Appendix: Transmission through a mass defect in a chain, and the frequency law for planar faults

1. Premises and conventions

Atoms of mass M sit at the positions na of an infinite chain, where n is an integer and a the spacing. Each atom is joined to its two neighbours by harmonic springs of constant K, and u_n is its displacement. The atom at n = 0 has the mass M(1 + ε), with ε = ΔM/M > −1 and ε ≠ 0. Its springs are the same as all others.

Displacements carry the time factor exp(−iωt), with ω > 0, and the physical displacement is the real part. Newton's law then reads

(1) −Mω²u_n = K(u_{n+1} + u_{n−1} − 2u_n) for n ≠ 0,

(2) −M(1 + ε)ω²u_0 = K(u_1 + u_{−1} − 2u_0).

Away from the defect, insert u_n = exp(iθn) with θ = qa, where q is the wave number. Equation (1) gives Mω² = K(2 − 2cos θ) = K[2 sin(θ/2)]², and therefore

(3) ω = ωm sin(θ/2), ωm = 2√(K/M), 0 < θ < π.

The group velocity is v_g = dω/dq = (aωm/2) cos(θ/2). It is positive in the stated interval, so exp(iθn) travels to the right and exp(−iθn) to the left. For θ → 0 it tends to the sound velocity

(4) v = aωm/2 = a√(K/M).

2. Energy flow

The spring between n and n + 1 exerts the force −K(u_{n+1} − u_n) on atom n + 1. The velocity of that atom is −iωu_{n+1}. The time average of a product of two harmonic quantities is half the real part of one times the conjugate of the other. The mean power passed to the right is therefore

J = ½ Re[−K(u_{n+1} − u_n)(iω u*_{n+1})].

The term with |u_{n+1}|² is purely imaginary inside the bracket and drops out. What remains is

(5) J = ½Kω Im(u*_n u_{n+1}).

A wave A exp(iθn) carries J = ½Kω|A|² sin θ. For the sum exp(iθn) + r exp(−iθn), the product u*_n u_{n+1} contains the two direct terms exp(iθ) and |r|² exp(−iθ). It also contains the cross terms r exp(−iθ(2n+1)) and r* exp(iθ(2n+1)). The cross terms are complex conjugates of each other, so their sum is real and carries no power. Hence

(6) J = ½Kω sin θ (1 − |r|²).

Since the chain is the same on both sides of the defect, the reflected and transmitted fractions of the incident power are R = |r|² and T = |t|², where t is the amplitude of the transmitted wave.

3. Transmission through the defect

Let a wave of unit amplitude arrive from the left. For n ≥ 1, equation (1) is a second-order recurrence whose solutions are combinations of exp(iθn) and exp(−iθn). No wave arrives from the right, so the first one remains. The equation at n = 1 contains u_0, so this form also holds at n = 0. The same argument on the left gives

(7) u_n = exp(iθn) + r exp(−iθn) for n ≤ 0,

(8) u_n = t exp(iθn) for n ≥ 0.

The two forms agree at n = 0, which requires

(9) 1 + r = t.

Equation (2) supplies the second condition. Its left side, divided by K, is −(1 + ε)(2 − 2cos θ)t by (3). Its right side, divided by K, is

t exp(iθ) + exp(−iθ) + r exp(iθ) − 2t.

Replace r by t − 1 and use exp(−iθ) − exp(iθ) = −2i sin θ. The right side becomes

2t[exp(iθ) − 1] − 2i sin θ = −t(2 − 2cos θ) + 2it sin θ − 2i sin θ.

Equating both sides, the terms −t(2 − 2cos θ) cancel, and

t[2i sin θ + ε(2 − 2cos θ)] = 2i sin θ.

Divide by 2i sin θ, which is nonzero for 0 < θ < π, and use (1 − cos θ)/sin θ = tan(θ/2). The amplitudes are

(10) t = 1/[1 − iε tan(θ/2)],

(11) r = t − 1 = iε tan(θ/2)/[1 − iε tan(θ/2)].

Their squared moduli are

(12) T = 1/[1 + ε² tan²(qa/2)],

(13) R = ε² tan²(qa/2)/[1 + ε² tan²(qa/2)].

They satisfy R + T = 1, as (6) requires for a defect without dissipation. The sign of ε enters the phases of t and r but not T and R: a heavy and a light atom with the same |ε| reflect equally.

4. The low-frequency law

From (3), sin²(θ/2) = ω²/ωm² and cos²(θ/2) = 1 − ω²/ωm². Hence

(14) tan²(qa/2) = ω²/(ωm² − ω²).

Insertion into (12) and (13) gives

(15) T = (ωm² − ω²)/[ωm² − (1 − ε²)ω²],

(16) R = ε²ω²/[ωm² − (1 − ε²)ω²].

For ω → 0 at fixed ε, the denominator of (16) tends to ωm², so the leading term is

(17) R ≃ ε²ω²/ωm² = (εaω/2v)².

The second form follows from (4). This is the ω² law, and its derivation did not require |ε| to be small. At the other end of the band, ω → ωm, equation (15) gives T → 0 for every ε ≠ 0.

5. The bound mode

A localised mode decays on both sides of the defect. For n ≥ 1 the decaying solution of the recurrence is u_n = A s^n with |s| < 1, and the equation at n = 1 extends it to n = 0. On the left, u_n = B s^|n| with the same s, because the recurrence is the same. Agreement at n = 0 gives A = B, so the mode is even about the defect.

Equation (1) becomes

(18) Mω²/K = 2 − s − 1/s = −(1 − s)²/s.

The left side is real. The imaginary part of s + 1/s is Im(s)(1 − 1/|s|²), which must vanish. Since |s| < 1, s is real. For ω² > 0 equation (18) then demands s < 0, so neighbouring atoms move in opposite directions.

Equation (2) gives (1 + ε)Mω²/K = 2(1 − s). Insert (18) and divide by 1 − s, which is nonzero:

−(1 + ε)(1 − s)/s = 2, or 1 + ε = −s(1 − ε).

For ε = 1 this has no solution. Otherwise

(19) s = −(1 + ε)/(1 − ε).

For −1 < ε < 0 the numerator is smaller than the denominator, and −1 < s < 0 as required. For 0 < ε < 1 one finds s < −1, and for ε > 1 one finds s > 1; neither solution decays. A bound mode therefore exists if and only if the defect atom is lighter than the host atoms.

Its frequency follows from (18). With 1 − s = 2/(1 − ε) and ωm = 2√(K/M),

ω²/ωm² = −[(1 − s)/2]²/s = [1/(1 − ε)²]·[(1 − ε)/(1 + ε)],

and hence

(20) ω_b = ωm/√(1 − ε²), −1 < ε < 0.

This lies above the band, since 0 < 1 − ε² < 1.

6. The Born rule for planes, lines and points

The exponent in (17) belongs to a family. Consider a three-dimensional medium with one scalar displacement u, density ρ and isotropic modulus C, and with v = √(C/ρ). A defect has codimension d if it is localised in d directions and uniform in the other 3 − d. A plane has d = 1, a line d = 2 and a point d = 3. The incident wave runs perpendicular to the extended directions, so that all fields depend on the d coordinates x alone.

Let the defect be small compared with the wavelength in these d directions. It is then represented by an excess mass μδ(x) and an excess modulus κδ(x), where μ and κ are the density change and modulus change integrated over the d localised directions. The wave equation is

(21) (ρ + μδ)ω²u + ∇·[(C + κδ)∇u] = 0.

Write u = u_0 + u_s with the incident wave u_0 = U exp(ik·x) and k = ω/v. To first order in μ and κ, the scattered wave obeys

(22) ρω²u_s + C∇²u_s = −f, f = μω²δ u_0 + ∇·(κδ∇u_0).

The Fourier transform of the force density f is obtained by partial integration:

(23) f(k′) = U(μω² − κ k′·k).

The transformed equation (22) is (Ck′² − ρω²)u_s(k′) = f(k′). The outgoing solution is selected by giving ω a vanishing positive imaginary part, and

Im 1/(Ck′² − ρω² − i0) = πδ(Ck′² − ρω²).

The force does work on the scattered field at the mean rate ½ Re∫f*(−iωu_s) = ½ω Im∫f*u_s. This work is radiated, so the scattered power per unit extent of the defect is

(24) P = ½ω ∫ dᵈk′/(2π)ᵈ |f(k′)|² πδ(Ck′² − ρω²).

The delta function equals δ(k′ − k)/(2Ck). It fixes |k′| = k, and then k′·k = (ω²/v²)cos χ, where χ is the scattering angle. Let S_d be the surface of the unit sphere in d dimensions: S_1 = 2, S_2 = 2π, S_3 = 4π. The integral becomes

(25) P = ½ω·πS_d k^(d−2)/[2C(2π)ᵈ]·|U|²ω⁴⟨(μ − κ cos χ/v²)²⟩.

The brackets denote the average over directions. The mean of cos χ is zero and that of cos²χ is 1/d, so the average equals μ² + κ²/(d v⁴).

The incident wave carries the power ½ρvω²|U|² per unit area. The ratio of P to this flux is the scattering cross-section σ_d, which is a pure number for a plane, a width for a line and an area for a point. With C = ρv² and k = ω/v,

(26) σ_d = B_d (ω/v)^(d+1) [μ² + κ²/(d v⁴)]/ρ²,

(27) B_d = πS_d/[2(2π)ᵈ]; B_1 = 1/2, B_2 = 1/4, B_3 = 1/(4π).

Let n_d be the number of parallel defects per unit length (planes), per unit cross-section (lines) or per unit volume (points). If they are placed at random and scatter independently, the scattering rate of a wave packet, with the forward share included, is

(28) 1/τ = n_d v σ_d ∝ ω^(d+1).

This gives ω² for planes, ω³ for lines and ω⁴ for points. Two powers come from the force: |f|² contributes ω⁴, and division by the incident flux removes ω². The remaining d − 1 powers come from the factor ω in the work rate together with the shell factor k^(d−2), which measures the final states that conserve energy.

The plane can be compared with the chain. For d = 1 there are two final directions, cos χ = 1 and cos χ = −1. The backward one is the reflected wave, and its share of σ_1 is

(29) R = (ω/2ρv)²(μ + κ/v²)².

For a plane with unchanged springs, κ = 0. Its excess mass per area divided by the density is μ/ρ = εa, since one plane of the host contributes the mass ρa per area. Equation (29) then reproduces (17). The forward share has the same size when κ = 0. This also agrees with the chain, where t − 1 = r by (9), so that |r|² + |t − 1|² = 2R.

Equation (29) further shows that a change of stiffness enters at the same order in ω as a change of mass. The reflection grows as ω² in both cases, provided that μ + κ/v² is not zero.

7. Illustration: one Ge plane in Si at normal incidence

A longitudinal wave runs along [001] in Si and meets one (001) plane in which every atom is Ge. With the cubic lattice constant b, the (001) planes of the diamond structure are a = b/4 apart, and each holds one atom per area b²/2. At normal incidence all atoms of a plane move together.

Symmetry reduces this motion to the chain. A twofold rotation about [001] through an atom maps each plane onto itself. It preserves displacements along [001] and reverses those in the plane, so the two kinds do not couple, with or without the Ge plane. A fourfold screw axis of the Si crystal carries each plane into the next, so all couplings between neighbouring Si planes are equal. Two premises complete the model: planes beyond nearest neighbours are not coupled, and the Si–Ge coupling equals the Si–Si coupling.

The spring constant follows from the elastic constant C11. A strain η along [001] without lateral strain stretches each spring by aη. The energy per atom is ½Ka²η² in the chain and ½C11η²·b³/8 in the crystal, because the volume per atom is b³/8. Equating the two with a = b/4 gives

(30) K = 2C11 b, ωm = 2√(2C11 b/M).

The inputs are the masses 28.09 amu for Si and 72.63 amu for Ge, the compiled value C11 = 165.64 GPa (Oses 2018), and an assumed lattice constant b = 0.54 nm. They give

ε = 1.59,
K = 179 N/m,
v = 8360 m/s,
ωm/2π = 19.7 THz.

Since ε > 0, this plane binds no mode in the model. The reflection from (16), beside the leading term (17), is:

Frequency (THz) | R from (16) | ε²ω²/ωm²
1 | 0.00644 | 0.00647
2 | 0.0255 | 0.0259
4 | 0.0974 | 0.104

The leading term grows fourfold with each doubling of the frequency. The full result lies below it in every row, because ε² > 1 makes the denominator of (16) larger than ωm².

The plot below shows R from (16) and the leading term (17) up to the band edge, on logarithmic axes, for the Ge plane with ε = 1.59 and ωm/2π = 19.7 THz. The two curves nearly coincide at low frequency, where the ω² law is a straight line. Towards the band edge the full result bends below this line and approaches 1, whereas the leading term exceeds 1 above 12.4 THz.

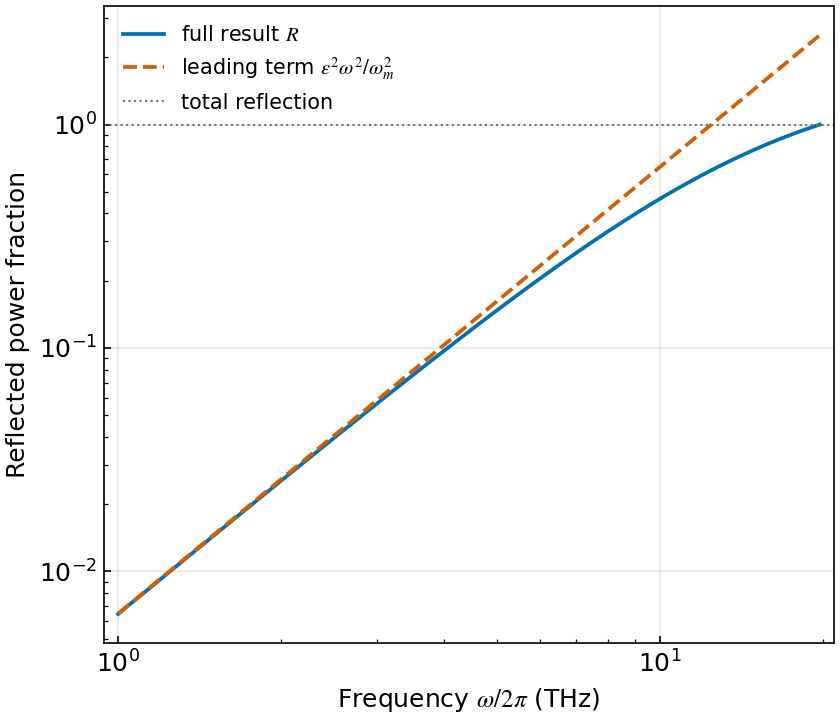

For a scattering rate, let such planes lie at random positions with an assumed mean distance L = 100 nm, and let their reflections be independent. A wave packet meets v_g/L planes per unit time and is reflected at each with probability R. At 2 THz the group velocity is v_g = v√(1 − ω²/ωm²) = 8320 m/s, and the backscattering rate is

1/τ_b = v_g R/L = 2.12 × 10⁹ s⁻¹.

The mean distance travelled before a reflection is L/R = 3920 nm. In the low-frequency limit v_g → v, and this rate follows the planar law 1/τ_b ≃ (v/L)ε²ω²/ωm².